\section*{Spin flop and saturation of a balanced synthetic antiferromagnet}

\paragraph{Model and conventions.}
Two ferromagnetic layers are separated by a nonmagnetic spacer. The stack is balanced: both layers have the same magnetisation $M$, thickness $t$ and anisotropy $K$. Each is uniformly magnetised along a unit vector $\mathbf n_i$, $i=1,2$. The film normal $\hat{\mathbf z}$ is the easy axis, and $K>0$ is the effective anisotropy,
\begin{equation}
K=K_u-\tfrac12\mu_0M^2 .
\label{eq:Keff}
\end{equation}
Here $K_u$ collects the bulk and interface terms per unit volume of the layer, and the second term is the thin-film demagnetising energy. The model contains no other dipolar term and no exchange bias. The applied field is $H\hat{\mathbf z}$ with $H\ge0$. Units are SI, and numerical fields are quoted as $\mu_0H$. The energy per unit area is
\begin{equation}
E=Kt\sum_{i=1}^{2}\left[1-(\mathbf n_i\cdot\hat{\mathbf z})^2\right]
-\mu_0MtH\sum_{i=1}^{2}\mathbf n_i\cdot\hat{\mathbf z}
+J\,\mathbf n_1\cdot\mathbf n_2 .
\label{eq:E}
\end{equation}
The coupling $J>0$ favours antiparallel alignment; at zero field the energies per unit area of the parallel and antiparallel states are $+J$ and $-J$.

A state is \emph{stable} if it is a local minimum of $E$, up to a common rotation of both moments about $\hat{\mathbf z}$. The \emph{equilibrium} state is the global minimum. In a \emph{sweep} the field changes slowly and without thermal activation: the stack stays in its local minimum until that minimum disappears, then relaxes to a remaining one.

\subsection*{Problem 1. Reduction to two angles}
Show that the minima of $E$ can be sought among coplanar states. Express the energy through characteristic fields and write the conditions for a stationary state.

\paragraph{Solution.}
With polar angles $\vartheta_i\in[0,\pi]$ and azimuths $\varphi_i$, the azimuths enter \eqref{eq:E} through
\begin{equation}
\mathbf n_1\cdot\mathbf n_2=\cos\vartheta_1\cos\vartheta_2
+\sin\vartheta_1\sin\vartheta_2\cos(\varphi_1-\varphi_2).
\end{equation}
Since $J\sin\vartheta_1\sin\vartheta_2\ge0$, the energy at fixed polar angles is least for $\varphi_1-\varphi_2=\pi$. Every minimum therefore has both moments in one plane containing $\hat{\mathbf z}$. Conversely, a state with opposite azimuths that is a minimum within its plane is also a minimum in space, because leaving the plane at fixed polar angles cannot lower $E$.

Measure signed angles $\theta_1,\theta_2$ from $\hat{\mathbf z}$ in this plane and define
\begin{equation}
H_J=\frac{2}{\mu_0Mt}\,J,\qquad H_K=\frac{2}{\mu_0M}\,K,\qquad
r=\frac{H_J}{H_K}=\frac{J}{Kt}.
\label{eq:fields}
\end{equation}
The reduced energy $e=E/(\mu_0Mt)$ has the dimension of a field:
\begin{equation}
e=\frac{H_K}{2}\left(\sin^2\theta_1+\sin^2\theta_2\right)
-H(\cos\theta_1+\cos\theta_2)+\frac{H_J}{2}\cos(\theta_1-\theta_2).
\label{eq:e}
\end{equation}
Stationary states obey
\begin{equation}
\begin{aligned}
H_K\sin\theta_1\cos\theta_1+H\sin\theta_1-\tfrac12H_J\sin(\theta_1-\theta_2)&=0,\\
H_K\sin\theta_2\cos\theta_2+H\sin\theta_2+\tfrac12H_J\sin(\theta_1-\theta_2)&=0.
\end{aligned}
\label{eq:stat}
\end{equation}
The moment along the field, in units of its saturation value, is
\begin{equation}
m=\tfrac12(\cos\theta_1+\cos\theta_2).
\end{equation}

\subsection*{Problem 2. Three branches and the saturation field}
Find $m$ and $e$ for the antiparallel state (AP), the parallel state (P) and the scissored state (S) with $\theta_1=-\theta_2=\theta$. At what field does the scissored state saturate?

\paragraph{Solution.}
AP is $(\theta_1,\theta_2)=(0,\pi)$ or $(\pi,0)$, with $m=0$. P is $(0,0)$, with $m=1$. Both solve \eqref{eq:stat} at any field, and
\begin{equation}
e_{\rm AP}=-\frac{H_J}{2},\qquad e_{\rm P}=\frac{H_J}{2}-2H .
\label{eq:APP}
\end{equation}
The AP energy is independent of $H$ because the two moments cancel.

For $\theta_1=-\theta_2=\theta$ one has $m=\cos\theta$. Both conditions \eqref{eq:stat} reduce to
\begin{equation}
\sin\theta\,\left[H-(H_J-H_K)\cos\theta\right]=0,
\end{equation}
and the energy along this line is
\begin{equation}
e=H_K-\frac{H_J}{2}+(H_J-H_K)\,m^2-2Hm .
\label{eq:sym}
\end{equation}
This parabola has a minimum in $m$ if $H_J>H_K$, which is taken as a premise whenever S is used. Then
\begin{equation}
m_{\rm S}=\frac{H}{H_J-H_K},\qquad
e_{\rm S}=H_K-\frac{H_J}{2}-\frac{H^2}{H_J-H_K}.
\label{eq:S}
\end{equation}
The moment is linear in $H$, on a line through the origin. The scissors close, $m_{\rm S}=1$, at the saturation field
\begin{equation}
\boxed{H_{\rm sat}=H_J-H_K .}
\label{eq:sat}
\end{equation}
The anisotropy enters with a minus sign because closing the scissors brings both moments onto the easy axis. From \eqref{eq:APP} and \eqref{eq:S},
\begin{equation}
e_{\rm S}-e_{\rm P}=-\frac{(H_{\rm sat}-H)^2}{H_{\rm sat}} .
\label{eq:SP}
\end{equation}
So S lies below P for $H<H_{\rm sat}$ and joins it at $H_{\rm sat}$ with continuous energy and moment.

\subsection*{Problem 3. The spin-flop field}
Find the field at which AP ceases to be the lowest of the three branches. Which branch takes over?

\paragraph{Solution.}
The energy differences are
\begin{equation}
e_{\rm S}-e_{\rm AP}=H_K-\frac{H^2}{H_{\rm sat}},\qquad
e_{\rm P}-e_{\rm AP}=H_J-2H .
\label{eq:diff}
\end{equation}
At zero field S costs the anisotropy energy $H_K$; in a field it gains $H^2/H_{\rm sat}$ by canting. The two balance at the spin-flop field
\begin{equation}
\boxed{H_{\rm sf}=\sqrt{H_K(H_J-H_K)},\qquad H_J>2H_K .}
\label{eq:sf}
\end{equation}
The condition arises because the crossing has to lie on the scissored branch, $m_{\rm S}<1$. At the crossing the moment jumps from $0$ to
\begin{equation}
m_{\rm sf}=\frac{H_{\rm sf}}{H_{\rm sat}}=\frac{1}{\sqrt{r-1}},
\label{eq:msf}
\end{equation}
which is below $1$ for $r>2$. P crosses AP at $H_J/2$, and
\begin{equation}
\left(\frac{H_J}{2}\right)^2-H_{\rm sf}^2=\left(\frac{H_J}{2}-H_K\right)^2
\end{equation}
shows that this crossing comes after the flop.

For $1<r\le2$, the scissored branch satisfies $e_{\rm S}-e_{\rm AP}\ge H_K-H_{\rm sat}=2H_K-H_J\ge0$ over its whole range $H\le H_{\rm sat}$. For $r\le1$, \eqref{eq:sym} has no isolated minimum with $|m|<1$. In both cases AP gives way directly to P, by a spin flip at
\begin{equation}
H_{\rm flip}=\frac{H_J}{2},\qquad H_J\le2H_K .
\label{eq:flip}
\end{equation}
At $r=2$ the three fields $H_{\rm sf}$, $H_{\rm sat}$ and $H_{\rm flip}$ coincide at $H_K$.

\subsection*{Problem 4. Limits of stability}
Use the second derivatives of $e$ to find the field range in which each branch is stable.

\paragraph{Solution.}
A stationary state is stable if the Hessian $e_{ij}=\partial^2e/\partial\theta_i\partial\theta_j$ is positive definite, and unstable if it has a negative eigenvalue. From \eqref{eq:e},
\begin{equation}
\begin{aligned}
e_{ii}&=H_K\cos2\theta_i+H\cos\theta_i-\tfrac12H_J\cos(\theta_1-\theta_2),\\
e_{12}&=\tfrac12H_J\cos(\theta_1-\theta_2).
\end{aligned}
\end{equation}

\emph{Antiparallel state.} At $(0,\pi)$ the Hessian is
\begin{equation}
\begin{pmatrix}
H_K+\tfrac12H_J+H & -\tfrac12H_J\\
-\tfrac12H_J & H_K+\tfrac12H_J-H
\end{pmatrix}.
\end{equation}
Its trace $2H_K+H_J$ is positive, so the sign of the determinant decides:
\begin{equation}
\left(H_K+\tfrac12H_J\right)^2-H^2-\tfrac14H_J^2=H_K(H_J+H_K)-H^2 .
\end{equation}
For any $r$, AP is stable below, and unstable above,
\begin{equation}
\boxed{H_\uparrow=\sqrt{H_K(H_J+H_K)} .}
\label{eq:up}
\end{equation}
For $J\to0$ this becomes $H_K$, the switching field of the single layer that points against the field.

\emph{Parallel state.} Here $e_{11}=e_{22}$. The eigenvectors are the rigid rotation $(1,1)$ and the scissor mode $(1,-1)$, with eigenvalues $e_{11}\pm e_{12}$:
\begin{equation}
\lambda_{\rm rot}=H+H_K,\qquad \lambda_{\rm sc}=H-(H_J-H_K).
\end{equation}
P is stable for $H>H_J-H_K$, so the scissor mode softens at the field \eqref{eq:sat}. For $r<1$, P is stable even at zero field.

\emph{Scissored state.} Again $e_{11}=e_{22}$, with the same eigenvectors. Inserting $H=(H_J-H_K)m$ and $\cos2\theta=2m^2-1$ gives
\begin{equation}
\lambda_{\rm rot}=(H_J+H_K)\,m^2-H_K,\qquad
\lambda_{\rm sc}=(H_J-H_K)(1-m^2).
\end{equation}
The scissor mode is stiff for $r>1$ and $m<1$. The rigid rotation is stiff for $m>m_c$, where
\begin{equation}
m_c=\sqrt{\frac{H_K}{H_J+H_K}}=\frac{1}{\sqrt{r+1}} .
\label{eq:mc}
\end{equation}
Hence S is stable for $H_\downarrow<H<H_{\rm sat}$, with
\begin{equation}
H_\downarrow=m_cH_{\rm sat}=(H_J-H_K)\sqrt{\frac{H_K}{H_J+H_K}} .
\label{eq:down}
\end{equation}

\subsection*{Problem 5. The global minimum}
Problem 3 compared three chosen branches. Minimise $e$ over all states of given $m$, show that no other state lies lower, and give the equilibrium magnetisation curve.

\paragraph{Solution.}
Put $\theta_{1,2}=\alpha\pm\beta$, $u=\cos\alpha$ and $v=\cos\beta$. Then $m=uv$ and $\sin^2\theta_1+\sin^2\theta_2=1-\cos2\alpha\cos2\beta$, so that
\begin{equation}
e-e_{\rm AP}=H_Ku^2+(H_J+H_K)v^2-2H_Km^2-2Hm .
\label{eq:uv}
\end{equation}
At $m=0$ the minimum is $u=v=0$, which is AP. At fixed $m\ne0$ set $w=u^2$, with $m^2\le w\le1$. The part to be minimised is
\begin{equation}
H_Kw+(H_J+H_K)\frac{m^2}{w}.
\end{equation}
It is strictly convex in $w$ and so has a single minimum. This lies at $w=|m|/m_c$ for $|m|\le m_c$, and at the boundary $w=1$ for $|m|\ge m_c$. The boundary describes the symmetric states of \eqref{eq:sym}. With $H_K/m_c=(H_J+H_K)m_c=H_\uparrow$, the least value of $e-e_{\rm AP}$ at given $m$ is
\begin{equation}
g(m)=
\begin{cases}
2H_\uparrow|m|-2H_Km^2-2Hm, & |m|\le m_c,\\[2pt]
H_K+(H_J-H_K)m^2-2Hm, & m_c\le|m|\le1 .
\end{cases}
\label{eq:g}
\end{equation}
Value and slope are continuous at $|m|=m_c$. A local minimum of $e$ is also a local minimum at fixed $m$, so it lies on this curve and is a local minimum of $g$.

Since $g(-|m|)\ge g(|m|)$ for $H\ge0$, the global minimum can be sought in $m\ge0$. There the curve has three parts.
\begin{itemize}
\item At $m=0$ there is a cusp with right-hand slope $2(H_\uparrow-H)$. It is a minimum for $H<H_\uparrow$, in agreement with \eqref{eq:up}.
\item For $0<m<m_c$ the curve is concave. These asymmetrically canted states contain no minimum.
\item For $m_c\le m\le1$ the curve is the parabola \eqref{eq:sym}, shifted by $e_{\rm AP}$. Its minimum is S or the end point P.
\end{itemize}
The equilibrium state is therefore AP, S or P, and the crossings of Problem 3 are the equilibrium transitions. For $r>2$,
\begin{equation}
m_{\rm eq}(H)=
\begin{cases}
0, & H<H_{\rm sf},\\
H/H_{\rm sat}, & H_{\rm sf}<H<H_{\rm sat},\\
1, & H\ge H_{\rm sat}.
\end{cases}
\label{eq:curve}
\end{equation}
For $r\le2$ the curve is a single step from $0$ to $1$ at $H_{\rm flip}$.

For $r>1$, $g$ decreases throughout $m<0$. In that case AP, S and P also exhaust the local minima.

\subsection*{Problem 6. Hysteresis and the barrier}
Take $r>1$. Describe a sweep from zero field to the parallel state and back. Find the energy barrier that separates AP from the state of higher moment in a uniformly magnetised element of area $A$.

\paragraph{Solution.}
On the way up, AP persists to $H_\uparrow$. The state reached there follows from the sign of
\begin{equation}
H_{\rm sat}^2-H_\uparrow^2=H_J(H_J-3H_K).
\end{equation}
For $r>3$ the remaining minimum is S: the moment jumps to $H_\uparrow/H_{\rm sat}$ and then rises linearly to saturation. For $r\le3$ the stack jumps directly to P. Thus for $2<r<3$ the equilibrium curve has a spin flop that the ascending sweep skips.

On the way down, P opens continuously into S at $H_{\rm sat}$. S persists to $H_\downarrow$, where the moment drops from $m_c$ to zero. The energy is symmetric under exchange of the layers, so it does not determine which of the two AP states is regained.

Multiplying \eqref{eq:up} by \eqref{eq:down} gives, for $r>2$,
\begin{equation}
H_\uparrow H_\downarrow=H_{\rm sf}^2,\qquad
\frac{H_\uparrow}{H_\downarrow}=\frac{r+1}{r-1}.
\label{eq:mean}
\end{equation}
The equilibrium flop field is the geometric mean of the two jump fields, and $H_\downarrow<H_{\rm sf}<H_\uparrow$.

Compared with the equilibrium transition, the ascending sweep leaves AP at a higher field and the descending sweep regains it at a lower one, as the plot of the fields in units of $H_K$ against $r$ shows. The line $H_{\rm sat}$ crosses the equilibrium curve at $r=2$, where the flip at $H_J/2$ gives way to the flop at $H_{\rm sf}$. It crosses $H_\uparrow$ at $r=3$, and only beyond that point does the ascending sweep land on the scissored branch.

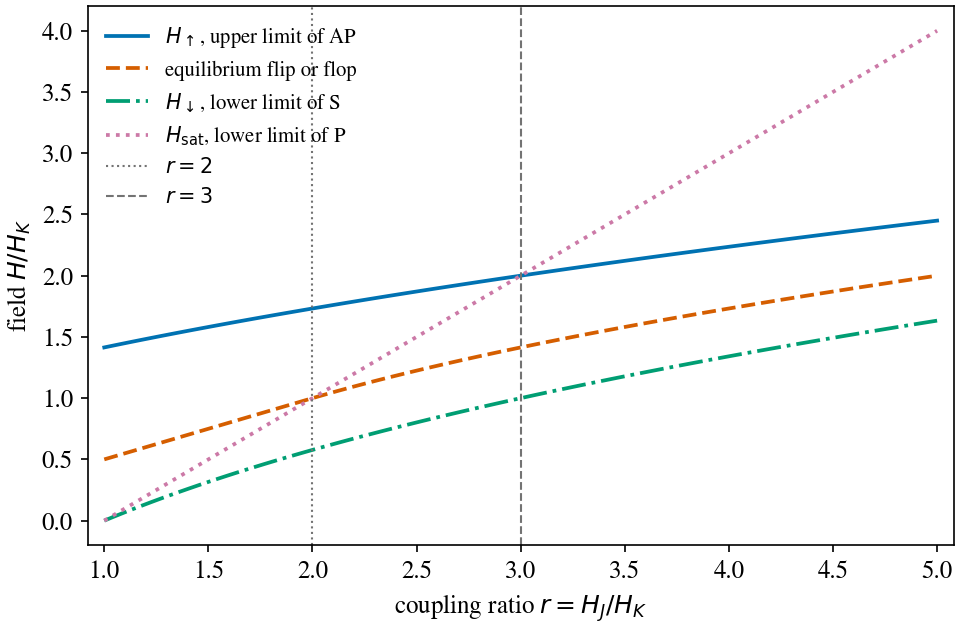

For the barrier, note that $H_\uparrow-2H_Km_c=H_\downarrow$. For $H_\downarrow<H<H_\uparrow$ the concave part of \eqref{eq:g} then has a maximum inside $0<m<m_c$:
\begin{equation}
m^*=\frac{H_\uparrow-H}{2H_K},\qquad
g(m^*)=\frac{(H_\uparrow-H)^2}{2H_K}.
\end{equation}
Any continuous path from AP to S or P passes through $m=m^*$, where $e-e_{\rm AP}\ge g(m^*)$. The path through the minimising states of Problem 5 attains this bound and does not exceed it. The barrier is therefore $\mu_0MtA\,g(m^*)$, or, with $H_K$ from \eqref{eq:fields},
\begin{equation}
\Delta E=KtA\left(\frac{H_\uparrow-H}{H_K}\right)^2,\qquad H_\downarrow<H<H_\uparrow .
\label{eq:barrier}
\end{equation}
It vanishes at $H_\uparrow$. At the equilibrium flop it is still
\begin{equation}
\Delta E(H_{\rm sf})=KtA\left(\sqrt{r+1}-\sqrt{r-1}\right)^2 .
\label{eq:barsf}
\end{equation}

\subsection*{Problem 7. Co/Pt multilayers coupled through Ru}
Model a perpendicular reference stack as two identical Co/Pt multilayers on either side of a Ru spacer. Treat each multilayer as one uniform layer of total thickness $t$, with $M$ and $K$ averaged over that thickness. Take the assumed parameters $M=$ 800 kA/m, $K=$ 200 kJ/m$^3$ and $J=$ 2 mJ/m$^2$. All results below belong to this model.
\begin{enumerate}
\item[(a)] For $t=$ 2.5 nm, find the flop, stability and saturation fields.
\item[(b)] Add Co/Pt repeats at fixed $M$, $K$ and $J$. At which thicknesses does the behaviour change? Evaluate $t=$ 4 nm and $t=$ 6 nm.
\item[(c)] Pattern stack (a) into a disc of diameter 40 nm, keeping the energy \eqref{eq:E} and its parameters. At $T=$ 300 K, find $\Delta E/k_BT$ at the flop field, and the field up to which $\Delta E/k_BT$ exceeds $\Delta_0=$ 60.
\item[(d)] Another stack has the $M$ and $t$ of (a) but unknown $K$ and $J$. Made-up readings in rising field show a jump at $\mu_0H_1=$ 0.9 T, followed by a linear rise that saturates at $\mu_0H_2=$ 1.4 T. Find $K$ and $J$, reading the jump first as the stability limit and then as the equilibrium flop.
\end{enumerate}

\paragraph{Solution.}
(a) By \eqref{eq:Keff}, the assumed $K$ corresponds to $K_u=$ 602 kJ/m$^3$. Equation \eqref{eq:fields} gives $\mu_0H_K=$ 0.500 T, $\mu_0H_J=$ 2 T and $r=$ 4. Since $r>2$, the equilibrium transition is a spin flop. From \eqref{eq:sf} and \eqref{eq:sat}, it occurs at $\mu_0H_{\rm sf}=$ 0.866 T, and saturation follows at $\mu_0H_{\rm sat}=$ 1.50 T. At the flop the moment jumps to $m_{\rm sf}=$ 0.577, with each layer tilted by 54.7 degrees from the normal.

In a sweep AP survives to $\mu_0H_\uparrow=$ 1.12 T. Since $r>3$, the stack lands on the scissored branch, at $m=$ 0.745. On the way down it leaves that branch at $\mu_0H_\downarrow=$ 0.671 T, where $m_c=$ 0.447.

(b) $H_K$ is unchanged, while $H_J$ and $r=J/(Kt)$ fall as $1/t$. The ascending sweep skips S beyond $t=(J/K)/3=$ 3.33 nm. The equilibrium flop turns into a flip beyond $t=(J/K)/2=$ 5 nm. Beyond $t=J/K=$ 10 nm the parallel state is stable at zero field. The table lists the fields as $\mu_0H$ in tesla.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$t$ (nm) & $r$ & $H_J$ & $H_\downarrow$ & equilibrium transition & $H_\uparrow$ & $H_J-H_K$\\
\hline
2.5 & 4 & 2 & 0.671 & flop at 0.866 & 1.12 & 1.50\\
4 & 2.50 & 1.25 & 0.401 & flop at 0.612 & 0.935 & 0.750\\
6 & 1.67 & 0.833 & 0.204 & flip at 0.417 & 0.816 & 0.333\\
\hline
\end{tabular}
\end{center}

The second stack has $2<r<3$. It flops in equilibrium, but an ascending sweep takes it from AP directly to P. The third has $1<r<2$. Its field $H_J-H_K$ lies below the flip field and marks the stability limit of P, and its scissored state is a metastable part of the descending sweep.

(c) The disc has area $A=$ 1257 nm$^2$, so $KtA/k_BT=$ 152. Equation \eqref{eq:barsf} gives $\Delta E/k_BT=$ 38.5 at the flop field. Solving \eqref{eq:barrier} for $\Delta E=\Delta_0k_BT$ gives
\begin{equation}
H_0=H_\uparrow-H_K\sqrt{\frac{\Delta_0k_BT}{KtA}},
\end{equation}
that is, $\mu_0H_0=$ 0.804 T. This lies between $H_\downarrow$ and $H_{\rm sf}$, inside the range of \eqref{eq:barrier}. For this disc the barrier requirement thus sets a lower field limit than either the flop or the loss of stability.

(d) In both readings $H_J=H_2+H_K$. If $H_1=H_\uparrow$, then \eqref{eq:up} becomes $H_1^2=H_K(H_2+2H_K)$, with positive root
\begin{equation}
H_K=\frac{\sqrt{H_2^2+8H_1^2}-H_2}{4}.
\end{equation}
This gives $\mu_0H_K=$ 0.376 T. With $K=\mu_0MH_K/2$ and $J=\mu_0MtH_J/2$ one finds $K=$ 151 kJ/m$^3$ and $J=$ 1.78 mJ/m$^2$. The ratio $r=$ 4.72 satisfies $r>3$, as a jump onto the scissored branch requires.

If instead $H_1=H_{\rm sf}$, then \eqref{eq:sf} gives
\begin{equation}
H_K=\frac{H_1^2}{H_2}.
\end{equation}
Now $\mu_0H_K=$ 0.579 T, $K=$ 231 kJ/m$^3$ and $J=$ 1.98 mJ/m$^2$. The ratio $r=$ 3.42 satisfies $r>2$, so this reading is also consistent, with a $K$ larger by a factor of 1.54.

The descending branch separates the two readings. In equilibrium the stack returns to AP at the same field, 0.9 T. In a sweep it returns at $H_\downarrow$, which by \eqref{eq:down} and the first set of parameters corresponds to 0.585 T.